# The rate of convergence of inverse iteration

Inverse iteration finds one eigenvector of a symmetric matrix $A$. Choose a number $s$, the shift, and start from some vector $v$. In each step, solve $(A - s)\,w = v$ and rescale $w$ to unit length to get the next $v$. The estimate of the eigenvalue is $\lambda = v^{T}Av$, and the residual $|Av - \lambda v|$ tells how far $v$ still is from being an eigenvector.

Write $v$ as a sum of eigenvectors of $A$, with eigenvalues $\lambda_i$. Solving the linear system divides each part of the sum by its own $\lambda_i - s$. The part whose eigenvalue lies nearest to the shift is divided by the smallest number, so it outgrows the rest. Its strongest rival is the part belonging to the second-nearest eigenvalue. Call the two distances $d_1$ and $d_2$, with $d_1 < d_2$. Each step shrinks the rival, relative to the winner, by the factor $d_1/d_2$. After the first few steps the residual therefore follows

$$|Av - \lambda v| \;\propto\; \left(\frac{d_1}{d_2}\right)^{k},$$

where $k$ counts the steps. On a logarithmic axis this is a straight line, and its slope is fixed by two distances alone.

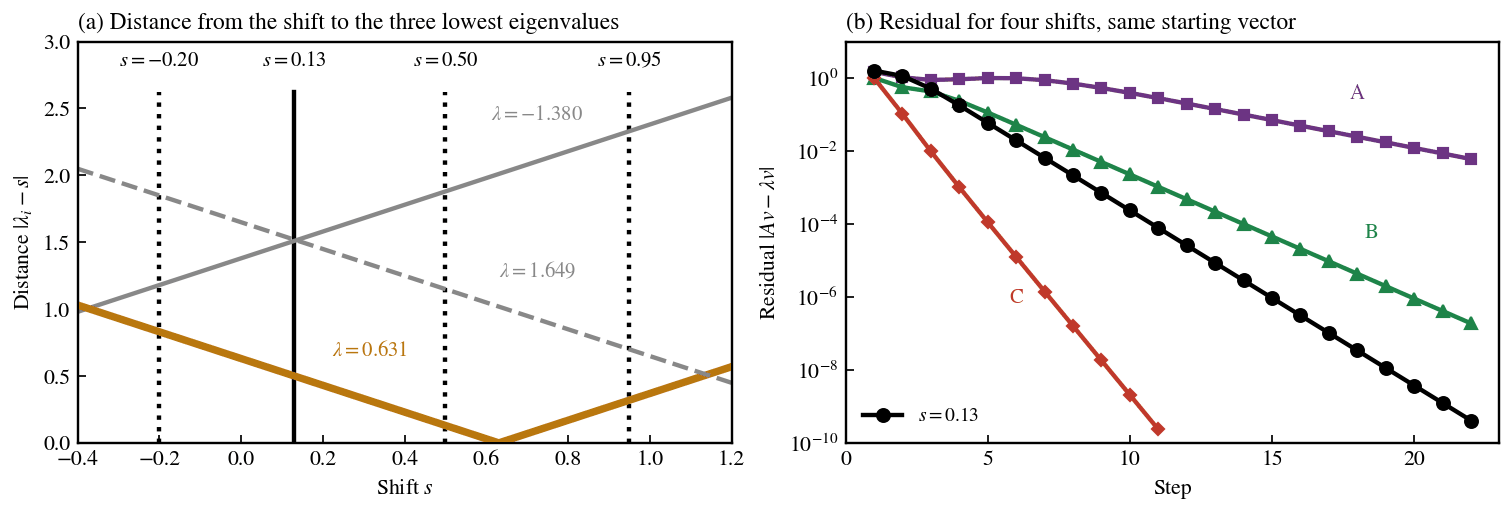

The figure tests this on a $4\times4$ model matrix. Panel (a) holds everything needed for a prediction: go up from a shift on the horizontal axis, and the first two lines you meet give $d_1$ and $d_2$. (The fourth eigenvalue, 3.107, is never among the nearest two in this range.)

Begin with the solid vertical line at $s = 0.13$. It meets the orange line at 0.50 and then, at about 1.51, the place where the two grey lines cross. The predicted factor is $0.50/1.51 \approx 0.33$ per step. Now follow the black circles in panel (b). Between steps 10 and 20 the residual drops from about $2\times10^{-4}$ to about $4\times10^{-9}$, a factor of $2\times10^{-5}$. The tenth root of that is 0.34, in agreement within the accuracy of the reading.

Next take $s = 0.95$. This shift is closer to the eigenvalue 0.631 than $s = 0.13$ is: the orange line stands at only 0.32. But the dashed line has come down too, to 0.70, and the factor is $0.32/0.70 \approx 0.46$. That means one power of ten about every three steps. Find the curve in panel (b) that falls at this pace, and compare it with the black one. The closer shift gives the slower iteration. Moving from 0.13 to 0.95 reduced $d_1$, but it reduced $d_2$ by a larger factor, and only the ratio counts.

The two remaining dotted lines can be matched to the two remaining curves in the same way. Judge the slopes at later steps, where the curves have become straight. The starting vector contains little of the wanted eigenvector, and until that part has grown to dominate, the residual need not follow the law. On one curve it even rises for a few steps.

## Use it on a new shift

Suppose the same matrix is treated with $s = 1.2$, the right-hand edge of panel (a).

1. Which eigenvalue will the iteration find? Look at which line is lowest there, and at what happened to the order of the lines just before the edge.
2. Read $d_1$ and $d_2$ and form their ratio. Once the decay has become regular, the number of steps needed to reduce the residual by a factor of 1000 is

$$k = \frac{3}{\log_{10}(d_2/d_1)}.$$

You should find roughly thirty steps. Then slide the shift back to the left, to the point where the two lowest lines cross. There $d_1 = d_2$, the factor is exactly 1, and neither of the two eigenvectors ever gains on the other.